# Melting limit of germanium condensation

**Conventions.** A Si–Ge layer is oxidised at fixed temperature $T$ and pressure. Silicon enters the oxide, and germanium stays in the layer. The Ge atomic fraction of the solid is $x$, so $x_{Ge}=x$ and $x_{Si}=1-x$; that of a liquid is $y$. For component $i$, $T_i$ is the melting point, $L_i>0$ the molar heat of fusion and $R$ the gas constant. Solid and liquid are ideal solutions, $L_i$ does not depend on temperature, and strain and interface energies are left out. The range treated is $T_{Ge}<T<T_{Si}$ unless another is stated.

Numerical results refer to a model alloy with assumed melting points $T_{Ge}=$ 1210 K and $T_{Si}=$ 1685 K, and assumed heats of fusion $L_{Ge}=$ 37 kJ/mol and $L_{Si}=$ 50 kJ/mol.

## Problem 1. Melting of a pure component

Find the molar Gibbs energy difference $\Delta g_i=g_i^{liq}-g_i^{sol}$ at temperature $T$, and write it as $RT\ln a_i$.

**Solution.** The Gibbs–Helmholtz relation at constant pressure reads

$$\frac{d}{dT}\left(\frac{\Delta g_i}{T}\right)=-\frac{L_i}{T^2}.$$

At $T_i$ the two phases coexist, so $\Delta g_i(T_i)=0$. Integration from $T_i$ to $T$ with constant $L_i$ gives

$$\frac{\Delta g_i}{T}=L_i\left(\frac1T-\frac1{T_i}\right).$$

Division by $R$ and exponentiation give

$$a_i=\exp\left[\frac{L_i}{R}\left(\frac1T-\frac1{T_i}\right)\right].$$

Below $T_i$ the solid is the stable pure phase and $a_i>1$. Above $T_i$ the liquid is stable and $a_i<1$. Between the two melting points, therefore, $a_{Ge}<1<a_{Si}$.

## Problem 2. When does a solid alloy begin to melt?

A small amount of liquid of composition $y$ forms from a large solid of composition $x$, with $0<x<1$. Find the liquid composition that is most favourable, and the condition under which no liquid can form with a gain in Gibbs energy.

**Solution.** The chemical potentials in the ideal solutions are

$$\mu_i^{sol}=g_i^{sol}+RT\ln x_i,\qquad \mu_i^{liq}=g_i^{liq}+RT\ln y_i .$$

The solid is large, so its potentials stay fixed. Per mole of liquid formed, the change in Gibbs energy is

$$\frac{\Delta G}{RT}=\sum_i y_i\,\frac{\mu_i^{liq}-\mu_i^{sol}}{RT}=\sum_i y_i\ln\frac{a_iy_i}{x_i}.$$

Define

$$S=\sum_i\frac{x_i}{a_i}=\frac{x}{a_{Ge}}+\frac{1-x}{a_{Si}},\qquad q_i=\frac{x_i}{a_iS}.$$

The $q_i$ are positive and add up to 1. Substitution of $x_i/a_i=q_iS$ gives

$$\frac{\Delta G}{RT}=\sum_i y_i\ln\frac{y_i}{q_i}-\ln S .$$

By Gibbs' inequality the sum is at least zero, and it vanishes if and only if $y_i=q_i$. The most favourable liquid has $y_i=q_i$, and its formation costs

$$\Delta G_{min}=-RT\ln S .$$

If $S<1$, every liquid composition costs Gibbs energy. Geometrically, the tangent to the solid's Gibbs curve at $x$ then lies below the whole liquid curve. The ideal solid's curve is convex and lies on or above the same tangent. No mixture of phases with mean composition $x$ can therefore have a lower Gibbs energy than the homogeneous solid.

If $S>1$, a liquid with $y_i=q_i$ lowers the Gibbs energy, and the homogeneous solid is not the equilibrium state. Melting begins at $S=1$.

## Problem 3. The solidus

Solve $S=1$ for the largest Ge fraction of a stable solid. Find the composition of the first liquid.

**Solution.** The condition is

$$\frac{x}{a_{Ge}}+\frac{1-x}{a_{Si}}=1 .$$

Collecting the terms in $x$ gives

$$x_{max}(T)=\frac{1-1/a_{Si}}{1/a_{Ge}-1/a_{Si}} .$$

Since $1/a_{Ge}>1>1/a_{Si}$, the numerator is positive and smaller than the denominator. Hence $0<x_{max}<1$. The same inequality makes $S$ increase with $x$, so the solid is stable for $x<x_{max}$ and begins to melt at $x_{max}$.

With $S=1$, Problem 2 gives the Ge fraction of the first liquid,

$$y_{max}=\frac{x_{max}}{a_{Ge}}>x_{max}.$$

The first liquid is richer in Ge than the solid from which it forms.

At $T=T_{Ge}$, $a_{Ge}=1$ and $x_{max}=1$. At $T=T_{Si}$, $a_{Si}=1$ and $x_{max}=0$. For $T<T_{Ge}$ both $1/a_i$ are below 1, so $S<1$ for every composition and the melting limit is absent.

For the model alloy:

| $T$ (K) | $x_{max}$ | $y_{max}$ |
|---|---|---|
| 1250 | 0.851 | 0.957 |
| 1350 | 0.559 | 0.818 |
| 1450 | 0.344 | 0.632 |

## Problem 4. Effect of temperature

Find the slope $dx_{max}/dT$, and show that each composition $0<x<1$ has one solidus temperature $T_s(x)$.

**Solution.** From the definition of $a_i$,

$$\frac{\partial}{\partial T}\frac1{a_i}=\frac{L_i}{RT^2}\,\frac1{a_i}.$$

At fixed $x$ this gives

$$\frac{\partial S}{\partial T}=\frac1{RT^2}\left[\frac{xL_{Ge}}{a_{Ge}}+\frac{(1-x)L_{Si}}{a_{Si}}\right]>0 .$$

At $T_{Ge}$, $S=x+(1-x)/a_{Si}<1$. At $T_{Si}$, $S=x/a_{Ge}+(1-x)>1$. Since $S$ is continuous and increases with $T$, it passes through 1 once between the two melting points. That crossing is $T_s(x)$.

Along the solidus $S$ stays equal to 1, so

$$\frac{dx_{max}}{dT}=-\frac{\partial S/\partial T}{\partial S/\partial x}.$$

With $x_i/a_i=y_i$ on the solidus,

$$\frac{dx_{max}}{dT}=-\frac{y_{max}L_{Ge}+(1-y_{max})L_{Si}}{RT^2\,(1/a_{Ge}-1/a_{Si})}<0 .$$

A hotter furnace lowers the permitted Ge fraction. Conversely, a layer of composition $x$ stays solid as long as $T<T_s(x)$.

How much germanium can the solid hold at each temperature before it begins to melt? The plot shows this limit $x_{max}$ and the first liquid's Ge fraction $y_{max}$ for the model alloy, with heats of fusion fixed at $L_{Ge}=$ 37 kJ/mol and $L_{Si}=$ 50 kJ/mol. Both fall from 1 at $T_{Ge}=$ 1210 K to 0 at $T_{Si}=$ 1685 K, and in between the solid begins to melt at a lower Ge fraction than that of the liquid it forms.

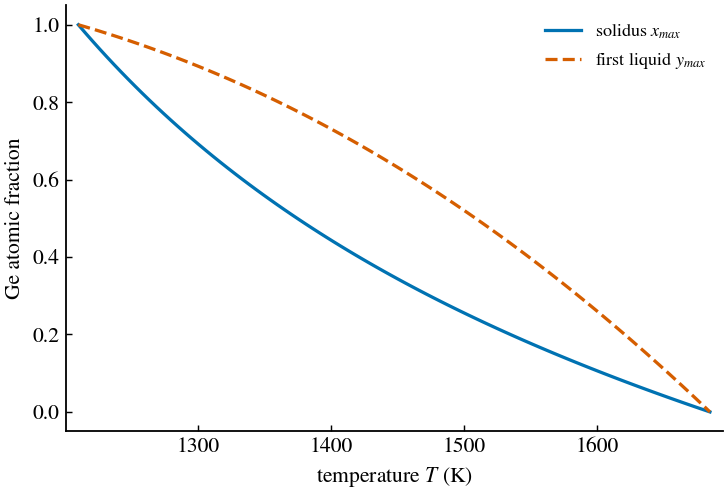

## Problem 5. From composition to thickness

A layer starts with thickness $H_i$ and uniform Ge fraction $x_i<x_{max}$. Oxidation reduces its thickness to $H$. Find the thickness at which melting begins if the layer stays uniform.

**Solution.** Take the number $N$ of atoms per volume as independent of composition, the layer area as fixed, and all Ge as retained. The Ge content per area is then conserved:

$$NxH=Nx_iH_i\quad\Rightarrow\quad x=\frac{x_iH_i}{H}.$$

The atoms lost per area are all silicon, which the balance confirms:

$$N\left[(1-x_i)H_i-(1-x)H\right]=N(H_i-H).$$

As $H$ falls, $x$ rises. The condition $x<x_{max}$ becomes

$$H>H_m=\frac{x_iH_i}{x_{max}(T)} .$$

Condensation at fixed $T$ must stop before the thickness has fallen to $H_m$. Since $x_{max}$ decreases with $T$, a lower temperature permits a thinner and more Ge-rich layer.

## Problem 6. Germanium piled up at the oxidising interface

The layer occupies $0<z<H(t)$. A barrier at $z=0$ blocks diffusion, and oxidation takes place at $z=H$, which recedes at speed $v=-dH/dt>0$. Interdiffusion has a constant coefficient $D$. The oxidation rate is such that

$$p=\frac{vH}{D}$$

stays constant. Find a composition profile that keeps its shape, and correct the thickness limit for it.

**Solution.** The Ge flux is $J=-ND\,\partial x/\partial z$, and the diffusion equation is

$$\frac{\partial x}{\partial t}=D\frac{\partial^2x}{\partial z^2}.$$

No Ge crosses the receding interface. Relative to that interface the flux is $J+Nxv$, so at $z=H$

$$\frac{\partial x}{\partial z}=\frac{v}{D}\,x .$$

Let $\bar x=x_iH_i/H$ be the mean Ge fraction, where $x_i$ now denotes the initial mean. Try

$$x(z,t)=\bar x(t)\,g(u),\qquad u=\frac zH .$$

Since $\bar x$ is proportional to $1/H$, the time derivative at fixed $z$ is

$$\frac{\partial x}{\partial t}=\frac{\bar x v}{H}\,\frac{d(ug)}{du}.$$

The diffusion term is $D\bar x g''/H^2$. Equating the two gives

$$g''=p\,\frac{d(ug)}{du}.$$

One integration, with $g'(0)=0$ at the barrier, gives $g'=pug$. At $u=1$ this is the condition at the oxidising interface. A second integration and the requirement that $g$ have mean value 1 give

$$g(u)=\frac{e^{pu^2/2}}{\int_0^1e^{ps^2/2}\,ds}.$$

The profile at the start of the step is taken to have this shape. The highest Ge fraction lies at $u=1$. Its ratio to the mean is

$$\Gamma(p)=g(1)=\left[\int_0^1e^{-p(1-s^2)/2}\,ds\right]^{-1}.$$

The integrand falls as $p$ rises, so $\Gamma$ grows with $p$ from $\Gamma(0)=1$. The solid is stable everywhere if its most Ge-rich point is, which requires $\Gamma\bar x<x_{max}$. Hence

$$H>\Gamma(p)\,\frac{x_iH_i}{x_{max}(T)}=\Gamma H_m .$$

A simple sufficient condition follows from $e^{-w}\ge1-w$:

$$\frac1\Gamma\ge1-\frac p2\int_0^1(1-s^2)\,ds=1-\frac p3 .$$

The solid therefore stays stable at mean fraction $\bar x<x_{max}$ if

$$v<\frac{3D}{H}\left(1-\frac{\bar x}{x_{max}}\right).$$

The duration follows from $H\,dH/dt=-pD$:

$$t=\frac{H_i^2-H^2}{2pD}.$$

## Problem 7. Final step toward a Ge-rich layer

The final condensation step runs at 950 °C. The layer enters it with thickness 30 nm and mean Ge fraction 0.60, and the target mean fraction is 0.90. At the end of the step the interface recedes at 0.003 nm/s. The interdiffusion coefficient is assumed to be 1 nm²/s. Decide whether the model alloy stays solid, and find the stopping thickness, the permitted speed and the temperature margin.

**Solution.**

*Solidus.* With 0 °C equal to 273.15 K, the temperature is $T=$ 1223.15 K, which lies between the two model melting points. Problem 1 gives $a_{Ge}=$ 0.9612 and $a_{Si}=$ 3.848. Problem 3 then gives

- $x_{max}=$ 0.9483;
- first liquid at $y_{max}=$ 0.9866.

The target lies below $x_{max}$, so a uniform layer reaches it in the solid state. Pure Ge cannot be reached as a solid at this temperature, because $x_{max}<1$.

*Thickness for a uniform layer.* Germanium conservation gives the target thickness $H=$ 20.00 nm. Melting would begin at $H_m=$ 18.98 nm. The distance between target and melting limit is 1.02 nm of alloy.

*Pile-up.* At the end of the step,

- $p=vH/D=$ 0.0600;
- $\Gamma=$ 1.0202;
- Ge fraction at the oxidising interface: $\Gamma\bar x=$ 0.9181.

This is still below $x_{max}$, so the whole layer remains solid. With $p$ held constant, the interface has its highest Ge fraction at the end of the step, because $\bar x$ rises as $H$ falls. The earlier part of the step is therefore solid as well. Its duration is 4170 s.

If oxidation continued at the same $p$, melting would begin at the oxidising interface when $H=\Gamma H_m=$ 19.36 nm. The thickness margin is now 0.636 nm, smaller than for the uniform layer.

*Permitted speed.* The sufficient condition of Problem 6 permits a final speed up to 0.00764 nm/s. Solving $\Gamma(p)\bar x=x_{max}$ numerically gives the limit itself, 0.00789 nm/s. The chosen speed lies below both.

*Temperature margin.* Problem 4 gives a slope $dx_{max}/dT=$ −0.00383 K⁻¹ at the operating temperature. The solidus temperatures from $S=1$ are

| Composition considered | $T_s$ (K) | $T_s-T$ (K) |
|---|---|---|
| mean | 1236.1 | 12.9 |
| oxidising interface | 1231.2 | 8.0 |

The interface composition sets the smaller margin, and thus the permitted furnace overshoot at the end of the step.

**Result.** In the model alloy the target is reached without melting. At the stated $p$, oxidation must end between 20.00 nm, where the mean reaches the target, and 19.36 nm, where the oxidising interface reaches the solidus. The general limit for a uniform layer is

$$H>\frac{x_iH_i}{x_{max}(T)},\qquad x_{max}(T)=\frac{1-1/a_{Si}}{1/a_{Ge}-1/a_{Si}},$$

and pile-up multiplies the thickness limit by $\Gamma(p)$.